# Aperture limit and wavenumber shift in a Fourier-transform spectrometer: the interstitial oxygen band of silicon

An infrared transmission measurement of a silicon wafer has to locate the interstitial oxygen band, whose position is given as 1107 cm$^{-1}$. The source aperture of the interferometer has a finite size, so the recorded position needs a correction.

## Premises and conventions

- $\sigma$ is the vacuum wavenumber, and the interferometer is evacuated.
- $x$ is the path difference of the ray on the axis. A ray at angle $\theta$ to the axis has the path difference $x\cos\theta$.
- The source is a circle centred on the axis. It fills a cone of half-angle $\theta_m$ and solid angle $\Omega<2\pi$, and equal elements of solid angle carry equal power.
- The interferogram $I(x)$ is taken without its constant part and scaled to $I(0)=1$ for a line of a single wavenumber.
- The largest path difference is $L$, and $D=1/L$.
- The position of the band is the centroid of the power it removes, that is, of the reference spectrum minus the wafer spectrum, both taken with the same aperture.

The instrument of this exercise has a collimator of focal length 100 mm, a diaphragm of diameter 6 mm in its focal plane, and $L=$ 1 cm. A second diaphragm of 3 mm is available. The recorded positions used here are computed from these premises for a band at 1107 cm$^{-1}$.

## Wrong attempt

**This attempt contains an error, and its answer is wrong.**

The solid angle of the cone is

$$\Omega=\int_0^{\theta_m}2\pi\sin\theta\,d\theta=2\pi(1-\cos\theta_m),$$

so the ray at the edge of the cone has the path difference

$$x\cos\theta_m=x\left(1-\frac{\Omega}{2\pi}\right).$$

The interferogram of a line at $\sigma$ is therefore

$$I(x)=\cos\left[2\pi\sigma x\left(1-\frac{\Omega}{2\pi}\right)\right].\tag{A}$$

The line is recorded at $\sigma_{\rm rec}=\sigma\,(1-\Omega/2\pi)$, and the corrected position is

$$\sigma=\frac{\sigma_{\rm rec}}{1-\Omega/2\pi}.$$

With the 6 mm diaphragm, $\Omega=$ 0.00283 sr and $\sigma_{\rm rec}=$ 1106.751 cm$^{-1}$. The attempt reports **1107.249 cm$^{-1}$ (wrong)**.

## The symptom

Repeat the measurement on the same wafer with the smaller diaphragm and apply the same correction:

| Diaphragm (mm) | Recorded (cm$^{-1}$) | Corrected as in the wrong attempt (cm$^{-1}$) |
|---|---|---|
| 3 | 1106.938 | 1107.062 |
| 6 | 1106.751 | 1107.249 |

The band belongs to the wafer, so a valid correction must give the same position for both diaphragms. Here the corrected position moves by 0.187 cm$^{-1}$. The recorded position falls as the aperture opens, while the "corrected" one rises: the correction overshoots.

## The faulty line

The fault is in line (A). The path difference of the edge ray is right, but (A) assigns it to all the light. The cone also contains rays with every path difference between $x\cos\theta_m$ and $x$. Line (A) also gives fringes of full contrast at every $x$, because it contains no second ray that could get out of step with the first.

## Mended derivation

**Step 1: label the rays by solid angle.** Let $\omega$ be the solid angle of the cone inside the angle $\theta$. Then $\omega=2\pi(1-\cos\theta)$, and

$$\cos\theta=1-\frac{\omega}{2\pi},\qquad 0\le\omega\le\Omega.$$

Equal steps of $\omega$ carry equal power, so the path difference is spread evenly between its edge value and its axial value.

**Step 2: add the fringes of all rays.**

$$I(x)=\frac1\Omega\int_0^\Omega\cos\left[2\pi\sigma x-\sigma x\,\omega\right]d\omega
=\frac{\sin(2\pi\sigma x)-\sin(2\pi\sigma x-\sigma x\Omega)}{\sigma x\Omega}.$$

The identity $\sin a-\sin b=2\cos\frac{a+b}2\sin\frac{a-b}2$ turns this into

$$I(x)=\cos\left[2\pi\sigma x\left(1-\frac{\Omega}{4\pi}\right)\right]\frac{\sin y}{y},\qquad y=\frac{\sigma x\Omega}{2}.\tag{B}$$

The cosine carries the mean of $\cos\theta$ over the cone, $1-\Omega/4\pi$. The factor $\sin y/y$ is the loss of contrast from rays that get out of step.

**Step 3: read the result as a spectrum.** With $s=\sigma(1-\omega/2\pi)$ the integral of step 2 becomes

$$I(x)=\frac{2\pi}{\sigma\Omega}\int_{\sigma(1-\Omega/2\pi)}^{\sigma}\cos(2\pi s x)\,ds.$$

Before truncation at $L$, the line is thus recorded as a box of width $\sigma\Omega/2\pi$. The edge ray marks the lower end of the box, and the centroid lies halfway up:

$$\sigma_{\rm rec}=\sigma\left(1-\frac{\Omega}{4\pi}\right),\qquad \sigma=\frac{\sigma_{\rm rec}}{1-\Omega/4\pi}.\tag{C}$$

**Step 4: pass from a line to the band.** The interferogram is linear in the spectral power, so each wavenumber of the removed power is spread into its own box. Each box has its centroid at the same fraction $1-\Omega/4\pi$ of its original wavenumber. The centroid of the whole band is multiplied by that fraction too, and (C) holds for the band.

**Step 5: find the aperture limit.** The contrast factor $\sin y/y$ first vanishes at $y=\pi$. Requiring this at the largest path difference, $x=L=1/D$, gives

$$\Omega_{\lim}=\frac{2\pi D}{\sigma}.\tag{D}$$

At this aperture the box of step 3 has the width $D$, and its centroid is shifted down by $D/2$.

Applied to the recorded positions, (C) gives 1107.000 cm$^{-1}$ with the 3 mm diaphragm and 1107.000 cm$^{-1}$ with the 6 mm diaphragm. The dependence on the aperture is gone.

## Size of the error

Inserting the true $\sigma_{\rm rec}$ from (C) into the wrong correction gives

$$\sigma_{\rm wrong}-\sigma=\sigma\,\frac{1-\Omega/4\pi}{1-\Omega/2\pi}-\sigma=\frac{\sigma\Omega/4\pi}{1-\Omega/2\pi}.\tag{E}$$

For the oxygen band and the 6 mm diaphragm:

| Quantity | Value |
|---|---|
| Aperture limit $\Omega_{\lim}$ | 0.00568 sr |
| Diaphragm diameter at the limit | 8.51 mm |
| Contrast factor at $x=L$ | 0.639 |
| Correct upward correction, $\sigma-\sigma_{\rm rec}$ | 0.249 cm$^{-1}$ |
| Upward correction in the wrong attempt | 0.498 cm$^{-1}$ |
| Error of the wrong attempt | +0.249 cm$^{-1}$ |
| The same error as a fraction of $D$ | 0.249 |

Without any correction the error is $-\sigma\Omega/4\pi$. By (E), the wrong correction reverses its sign and multiplies its magnitude by $1/(1-\Omega/2\pi)$, which exceeds 1. The edge-ray correction therefore leaves the band further from its true position than no correction at all.

The diaphragm diameter is varied in the plot, which shows the band position as recorded, after the edge-ray correction and after (C), for a true position of 1107 cm$^{-1}$ and a focal length of 100 mm; the vertical line marks the aperture limit for $L=$ 1 cm. As the diaphragm opens, the recorded position falls and the edge-ray result rises by almost the same amount, while (C) stays at the true position.

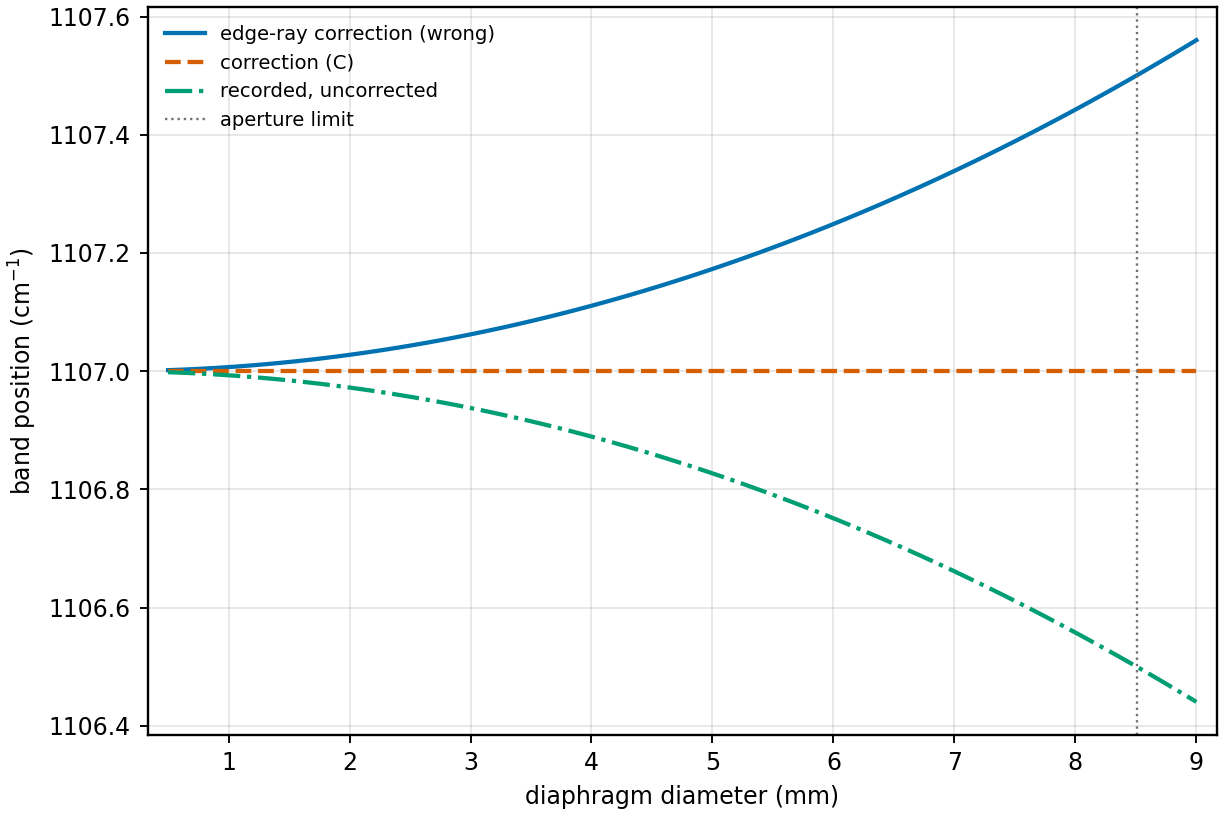

If the diaphragm is opened to the limit (D), the error (E) becomes $\frac{D}{2}\big/\left(1-\frac{D}{\sigma}\right)$, which is 0.5005 cm$^{-1}$ for this band and this $L$. The position to report is the one from (C): **1107.000 cm$^{-1}$**.